# Landau parameters and effective mass of the dilute hard-sphere Fermi gas

## Problem

A uniform, unpolarized model gas of spin-1/2 fermions is in its normal state at $T=0$. The particles have mass $m$ = 6 amu and interact as hard spheres of assumed diameter $a$ = 20 nm. The density is such that $x=k_Fa$ = 0.2. Work through order $x^2$.

1. Derive the quasiparticle interaction function $f(\theta)$ and evaluate it at $\theta=\pi/2$.
2. Find the Landau parameters with $l=0,1$. From them obtain the effective mass $m^*$, the compressibility $K$ and the spin susceptibility $\chi$, relative to the free-gas values $m$, $K_0$, $\chi_0$.
3. Check $m^*/m=1+F_1^s/3$ by computing the slope of the quasiparticle energy without using $f$.
4. Check the same relation through the density dependence of the chemical potential.

## Solution

### Conventions and scales

The energy $E$ in a volume $V$ is a functional of the occupations $n_{\mathbf k\sigma}$. Define

$$\varepsilon_{\mathbf k\sigma}=\frac{\partial E}{\partial n_{\mathbf k\sigma}},\qquad f_{\mathbf k\sigma,\mathbf k'\sigma'}=V\frac{\partial^2E}{\partial n_{\mathbf k\sigma}\,\partial n_{\mathbf k'\sigma'}},\qquad \left.\frac{d\varepsilon}{dk}\right|_{k_F}=\frac{\hbar^2k_F}{m^*}.$$

On the Fermi surface $f$ depends on the angle $\theta$ between $\mathbf k$ and $\mathbf k'$. Spin-rotation invariance gives $f=f^s+f^a\,\boldsymbol\sigma\cdot\boldsymbol\sigma'$, with Pauli matrices $\boldsymbol\sigma$, so that $f_{\uparrow\uparrow}=f^s+f^a$ and $f_{\uparrow\downarrow}=f^s-f^a$. The Landau parameters are

$$F_l^{s,a}=(2l+1)\,N^*\left\langle f^{s,a}P_l(\cos\theta)\right\rangle,\qquad N^*=\frac{m^*k_F}{\pi^2\hbar^2}. \tag{1}$$

Brackets denote the average over directions, $P_l$ is a Legendre polynomial, and $N^*$ is the density of states per volume for both spins. Singular integrals are principal values. Abbreviations:

$$s=\sin\frac\theta2,\qquad L(s)=\ln\frac{1+s}{1-s}.$$

The data fix the following scales.

| Quantity | Value |
|---|---|
| $k_F=x/a$ | 1.00 × 10⁷ m⁻¹ |
| Density $\rho=k_F^3/3\pi^2$ | 3.38 × 10¹⁹ m⁻³ |
| $\varepsilon_F=\hbar^2k_F^2/2m$ | 5.58 × 10⁻²⁹ J |
| $v_F=\hbar k_F/m$ | 105.85 mm/s |
| Coupling $g=4\pi\hbar^2a/m$ | 2.81 × 10⁻⁴⁹ J m³ |
| $N_0=mk_F/\pi^2\hbar^2$ | 9.08 × 10⁴⁷ J⁻¹ m⁻³ |

The units cancel in the product $N_0g/2=2x/\pi$ = 0.1273.

### Energy functional

For hard spheres the s-wave phase shift is $\delta_0=-ka$, and $\delta_l\propto(ka)^{2l+1}$ at small $ka$. Through order $a^2$ the scattering amplitude is therefore that of a contact interaction with scattering length $a$. By the Pauli principle this interaction acts between opposite spins.

Let its bare strength be $g_0$. For the process $(1\uparrow,2\downarrow)\to(3\uparrow,4\downarrow)$, with $\mathbf k_4=\mathbf k_1+\mathbf k_2-\mathbf k_3$, the energy denominator is

$$\Delta=\frac{\hbar^2}{2m}\left(k_1^2+k_2^2-k_3^2-k_4^2\right)=-\frac{\hbar^2}{m}(\mathbf k_1-\mathbf k_3)\cdot(\mathbf k_2-\mathbf k_3).$$

The real part of the two-body $T$ matrix in vacuum must equal $g$ through second order. This fixes

$$g_0=g-\frac{g^2}{V}\sum_{\mathbf k_3}\frac1\Delta .$$

Insert it into second-order perturbation theory for the gas, with $N_\sigma$ particles of spin $\sigma$:

$$E=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}n_{\mathbf k\sigma}+\frac gVN_\uparrow N_\downarrow+\frac{g^2}{V^2}\sum_{123}n_{1\uparrow}n_{2\downarrow}\frac{(1-n_{3\uparrow})(1-n_{4\downarrow})-1}{\Delta}.$$

The term with four occupations is odd under $(1,2)\leftrightarrow(3,4)$ and sums to zero. The two cubic terms differ by a spin flip and a relabelling. Hence

$$E=\sum_{\mathbf k\sigma}\frac{\hbar^2k^2}{2m}n_{\mathbf k\sigma}+\frac gVN_\uparrow N_\downarrow+\frac{mg^2}{\hbar^2V^2}\sum_\sigma\sum_{123}\frac{n_{1\sigma}\,n_{2,-\sigma}\,n_{3\sigma}}{(\mathbf k_1-\mathbf k_3)\cdot(\mathbf k_2-\mathbf k_3)}. \tag{2}$$

### Two geometric results

Measure wave vectors in units of $k_F$, so that the Fermi sea is the unit ball.

*Slicing.* Cut the ball into discs normal to a unit vector $\mathbf e$. For $|t|<1$,

$$\varphi(t)\equiv\int_{q<1}\frac{d^3q}{\mathbf q\cdot\mathbf e+t}=\pi\int_{-1}^1\frac{1-z^2}{z+t}\,dz=\pi\left[2t+(1-t^2)L(t)\right]. \tag{3}$$

The function $\varphi$ is odd, and $\varphi(t)\to2\pi$ as $t\to1$.

*Rays.* A ray starts at distance $b\le1$ from the centre, with direction cosine $u$ relative to the outward radius. It leaves the ball after a length $R$ given by $R^2+2buR+b^2=1$:

$$R=w-bu,\qquad w=\sqrt{1-b^2(1-u^2)}. \tag{4}$$

### 1. Interaction function

Differentiating (2) twice places the unit vectors $\mathbf p=\mathbf k/k_F$ and $\mathbf p'=\mathbf k'/k_F$ in two of the three slots of the cubic term. The remaining slot is integrated over the sea. Two integrals occur:

$$A=\int_{q<1}\frac{d^3q}{(\mathbf p-\mathbf q)\cdot(\mathbf p'-\mathbf q)},\qquad B=\int_{q<1}\frac{d^3q}{(\mathbf p-\mathbf p')\cdot(\mathbf q-\mathbf p')}.$$

Parallel spins occupy slots 1 and 3, in either order. Antiparallel spins occupy slots 1 and 2, or 3 and 2, for either value of $\sigma$. Thus

$$f_{\uparrow\uparrow}=2CB,\qquad f_{\uparrow\downarrow}=g+2C(A+B),\qquad C=\frac{mg^2k_F}{(2\pi)^3\hbar^2}=\frac{gx}{2\pi^2}.$$

*Integral $B$.* Take $\mathbf e$ along $\mathbf p-\mathbf p'$, a vector of length $2s$. The denominator is $2s(\mathbf q\cdot\mathbf e+s)$, and (3) gives

$$B=\frac{\varphi(s)}{2s}=\pi\left[1+\frac{1-s^2}{2s}L(s)\right].$$

*Integral $A$.* Measure the distance $r$ from the midpoint $(\mathbf p+\mathbf p')/2$, for which $b=\cos(\theta/2)$. The denominator is $r^2-s^2$, and

$$\int_0^R\frac{r^2\,dr}{r^2-s^2}=R+\frac s2\ln\left|\frac{R-s}{R+s}\right|.$$

By (4), $R+s^2/R=2w$, so $(R-s)^2/(R+s)^2=(w-s)/(w+s)$. The part $-bu$ of $R$ vanishes on integration over $u$. With $w=1$ at $u=\pm1$,

$$A=2\pi\int_{-1}^1\left[w+\frac s4\ln\frac{w-s}{w+s}\right]du=2\pi\left[\frac{uw}{2}+\frac{us}{4}\ln\frac{w-s}{w+s}\right]_{-1}^{1}=2\pi\left[1-\frac s2L(s)\right].$$

Form $f^{s,a}=(f_{\uparrow\uparrow}\pm f_{\uparrow\downarrow})/2$ and use $\cos\theta=1-2s^2$. The result is the **Abrikosov–Khalatnikov interaction function**,

$$f=\frac{2\pi\hbar^2a}{m}\left\{1+\frac{2x}{\pi}\left[2+\frac{\cos\theta}{2s}L(s)\right]-\boldsymbol\sigma\cdot\boldsymbol\sigma'\left(1+\frac{2x}{\pi}\left[1-\frac s2L(s)\right]\right)\right\}. \tag{5}$$

The prefactor is $g/2$ = 1.40 × 10⁻⁴⁹ J m³. At $\theta=\pi/2$, where $s=1/\sqrt2$,

- $f^s$ = 1.76 × 10⁻⁴⁹ J m³,
- $f^a$ = −1.47 × 10⁻⁴⁹ J m³.

As $\theta\to\pi$, $B$ stays finite while $A$ diverges as $-\pi L$. The singularity is logarithmic, so the averages in (1) converge.

Both $f^s$ and $f^a$ exceed their isotropic first-order values $\pm g/2$ in magnitude over most angles, and drop below them only toward $\theta=\pi$, where the logarithm takes over. The curves are the two parts of (5), in units of $g$, at $x$ = 0.2. The steady decrease of $f^s$ with $\theta$ comes entirely from the second-order term and makes $\langle f^s\cos\theta\rangle$ positive, which raises the effective mass in part 2.

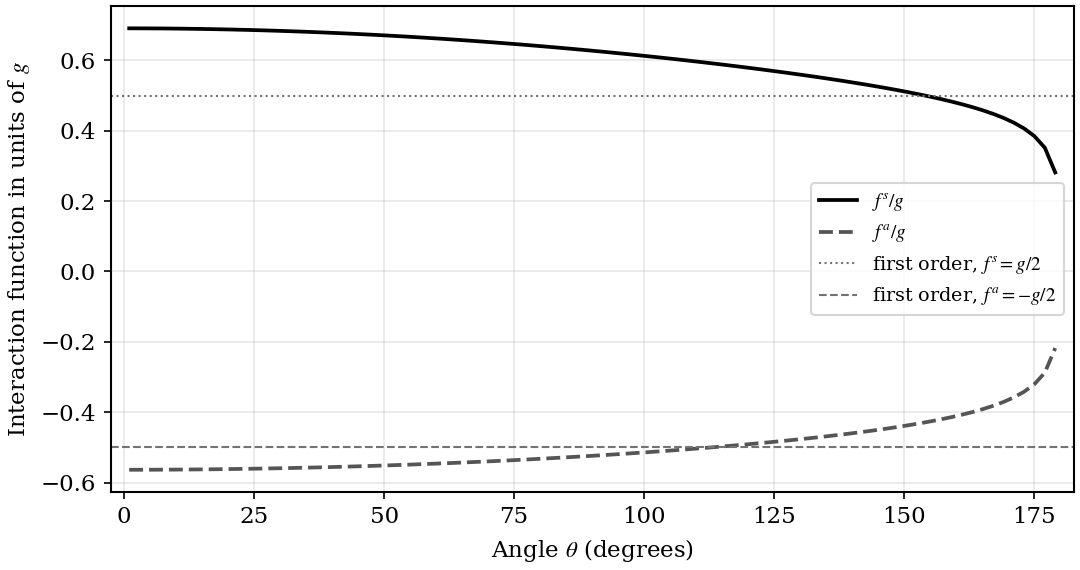

### 2. Landau parameters and response

In the variable $s$ the angular average is $\langle\dots\rangle=\int_0^1 2s\,ds\,(\dots)$. The required moments follow by parts:

$$I_n=\int_0^1s^nL(s)\,ds=\frac{2}{n+1}\int_0^1\frac{1-s^{n+1}}{1-s^2}\,ds,$$

$$I_0=2\ln2,\quad I_1=1,\quad I_2=\frac{1+2\ln2}{3},\quad I_3=\frac23,\quad I_4=\frac{3+4\ln2}{10}.$$

*Mass relation.* Displace the whole sea, together with one quasiparticle on its surface, by a small wave vector of length $\eta$ along that quasiparticle's $\mathbf k$. The interaction terms in (2) are unchanged, so the quasiparticle energy changes by $\hbar^2k_F\eta/m$. The same change is the sum of the motion along the dispersion curve and the effect of $\delta n_{\mathbf k'\sigma'}=\eta\cos\theta\,\delta(k'-k_F)$:

$$\frac{\hbar^2k_F}{m}\eta=\frac{\hbar^2k_F}{m^*}\eta+\frac{k_F^2}{\pi^2}\langle f^s\cos\theta\rangle\,\eta .$$

With (1) this is Landau's relation,

$$\frac{m^*}{m}=1+\frac{F_1^s}{3}. \tag{6}$$

The first-order part of (5) is isotropic, so $m^*/m-1$ starts at order $x^2$. Replacing $N^*$ by $N_0$ in (1) then changes the parameters at order $x^3$, beyond the order kept.

*Parameters.* Inserting (5) into (1),

$$F_0^s=\frac{2x}{\pi}+\frac{4x^2}{\pi^2}(2+I_0-2I_2)=\frac{2x}{\pi}+\frac{8(2+\ln2)}{3\pi^2}x^2,$$

$$F_0^a=-\frac{2x}{\pi}-\frac{4x^2}{\pi^2}(1-I_2)=-\frac{2x}{\pi}-\frac{8(1-\ln2)}{3\pi^2}x^2,$$

$$F_1^s=\frac{12x^2}{\pi^2}(I_0-4I_2+4I_4)=\frac{8(7\ln2-1)}{5\pi^2}x^2,$$

$$F_1^a=\frac{12x^2}{\pi^2}(I_2-2I_4)=-\frac{8(2+\ln2)}{5\pi^2}x^2 .$$

| $F_0^s$ | $F_0^a$ | $F_1^s$ | $F_1^a$ |
|---|---|---|---|
| 0.1564 | −0.1306 | 0.02498 | −0.01746 |

Equation (6) gives $m^*/m$ = 1.00833.

*Compressibility.* A density change $\delta\rho$ shifts the chemical potential $\mu$ by $\delta\rho/N^*$ through $k_F$ and by $\langle f^s\rangle\delta\rho$ through the interaction. Since $K^{-1}=\rho^2\,d\mu/d\rho$,

$$\frac{K_0}{K}=N_0\frac{d\mu}{d\rho}=\frac{1+F_0^s}{m^*/m}=1+\frac{2x}{\pi}+\frac{8(11-2\ln2)}{15\pi^2}x^2. \tag{7}$$

*Susceptibility.* Let a weak field add the energies $\mp\epsilon_Z$ to spins $\uparrow,\downarrow$ and produce $\rho_\uparrow-\rho_\downarrow=\rho_s$ at fixed total density. The two Fermi levels shift by $\pm[(1+F_0^a)\rho_s/N^*-\epsilon_Z]$. In equilibrium they are equal, so the bracket vanishes. With $\chi\propto\rho_s/\epsilon_Z$,

$$\frac{\chi_0}{\chi}=\frac{1+F_0^a}{m^*/m}=1-\frac{2x}{\pi}-\frac{16(2+\ln2)}{15\pi^2}x^2. \tag{8}$$

The truncated series (7) and (8) give $K_0/K$ = 1.1481 and $\chi_0/\chi$ = 0.8610. The repulsion lowers the compressibility and raises the susceptibility.

### 3. Effective mass from the dispersion

Differentiate (2) once, at $k=pk_F$ with $p\le1$. The first-order shift is $g\rho/2=4x\varepsilon_F/3\pi$. The cubic term carries the factor $mg^2k_F^4/[(2\pi)^6\hbar^2]=\varepsilon_Fx^2/2\pi^4$. Therefore

$$\varepsilon(p)=\varepsilon_F\left[p^2+\frac{4x}{3\pi}+\frac{x^2}{2\pi^4}S(p)\right],\qquad S=2U+W. \tag{9}$$

Slots 1 and 2 each give $U$, and slot 3 gives $W$. With both variables running over the unit ball,

$$U=\iint\frac{d^3q\,d^3q'}{(\mathbf p-\mathbf q)\cdot(\mathbf q'-\mathbf q)},\qquad W=\iint\frac{d^3q\,d^3q'}{(\mathbf q-\mathbf p)\cdot(\mathbf q'-\mathbf p)}.$$

Use rays from $\mathbf p$, so that $b=p$ in (4), and let $u$ be the cosine between $\mathbf e$ and $\mathbf p$.

In $U$ put $\mathbf q=\mathbf p-r\mathbf e$. By (3) the $\mathbf q'$ integral is $\varphi(t)/r$ with $t=r-pu$. The directions $u$ and $-u$ combine into one integral over $-w<t<w$, in which the odd term $pu\,\varphi(t)$ drops out:

$$U=2\pi\int_{-1}^1du\int_{-pu}^{w}(t+pu)\,\varphi(t)\,dt=4\pi\int_0^1G(w)\,du,$$

$$G(w)=\int_0^wt\,\varphi(t)\,dt=\frac\pi2\left[w+w^3-\frac{(1-w^2)^2}{2}L(w)\right].$$

In $W$ put $\mathbf q=\mathbf p+r\mathbf e$. The $\mathbf q'$ integral is $-\varphi(pu)/r$, so

$$W=-\pi\int_{-1}^1(w-pu)^2\varphi(pu)\,du=4\pi\int_0^1pu\,w\,\varphi(pu)\,du .$$

Together,

$$S(p)=4\pi\int_0^1\left[2G(w)+pu\,w\,\varphi(pu)\right]du. \tag{10}$$

The moments $J_n=\int_0^1t^n\varphi\,dt=\pi\left[2/(n+2)+I_n-I_{n+2}\right]$ are

$$J_0=\frac{2\pi}{3}(1+2\ln2),\qquad J_1=\pi,\qquad J_2=\frac{4\pi}{15}(2+\ln2).$$

As $p\to1$ from below, $w\to u$ and $\partial w/\partial p\to-(1-u^2)/u$. Evaluate (10) and its derivative there, integrating the terms with $G$ and $\varphi'$ by parts:

$$S(1)=4\pi(2J_1-J_2)=\frac{8\pi^2}{15}(11-2\ln2),$$

$$S'(1)=4\pi\int_0^1\left[(4u^2-3)\varphi+u^3\varphi'\right]du=4\pi(2\pi-3J_0+J_2)=-\frac{32\pi^2}{15}(7\ln2-1).$$

By the definition of $m^*$,

$$\frac{m}{m^*}=\frac{\varepsilon'(1)}{2\varepsilon_F}=1+\frac{x^2S'(1)}{4\pi^4}=1-\frac{8(7\ln2-1)}{15\pi^2}x^2. \tag{11}$$

Inverted through order $x^2$, this is (6) with the $F_1^s$ of part 2. The quasiparticle velocity from (11) is $\hbar k_F/m^*$ = 104.97 mm/s, against the free value of 105.85 mm/s.

For a numerical check, compare an energy difference below the Fermi surface with its free-gas value:

$$D(p)=1-\frac{\varepsilon(1)-\varepsilon(p)}{\varepsilon_F(1-p^2)}=\frac{x^2}{2\pi^4}\,\frac{S(p)-S(1)}{1-p^2}.$$

Its limit for $p\to1$ is $1-m/m^*$. Quadrature of (10) gives:

| $p$ | $S(p)$ | $D(p)$ |
|---|---|---|
| 0.9 | 58.2682 | 0.008282 |
| 0.99 | 51.4124 | 0.008336 |
| 0.999 | 50.6856 | 0.008327 |
| limit $p\to1$ | 50.6045 | 0.008326 |

The limit equals $F_1^s/3$ = 0.008326.

### 4. Effective mass from the chemical potential

The chemical potential is (9) at $p=1$:

$$\mu=\varepsilon_F\left[1+\frac{4x}{3\pi}+\frac{4(11-2\ln2)}{15\pi^2}x^2\right].$$

Its value is $\mu$ = 6.11 × 10⁻²⁹ J. At fixed $a$ the three terms scale as $k_F^2$, $k_F^3$ and $k_F^4$, so

$$N_0\frac{d\mu}{d\rho}=\frac{k_F}{2\varepsilon_F}\frac{d\mu}{dk_F}=1+\frac{2x}{\pi}+\frac{8(11-2\ln2)}{15\pi^2}x^2 .$$

This reproduces the series in (7) without using $F_1^s$. Now solve $N_0\,d\mu/d\rho=(1+F_0^s)\,m/m^*$ for the mass. The first-order terms cancel, and through order $x^2$

$$\frac{m^*}{m}-1=1+F_0^s-N_0\frac{d\mu}{d\rho}.$$

Numerically this is 1.156430 − 1.148104 = 0.008326.

Landau's relation, the slope of the dispersion and the compressibility thus give the same mass through second order,

$$\frac{m^*}{m}=1+\frac{8(7\ln2-1)}{15\pi^2}(k_Fa)^2 .$$

For the model gas at $k_Fa$ = 0.2, $m^*/m$ = 1.00833 and $m^*$ = 6.050 amu.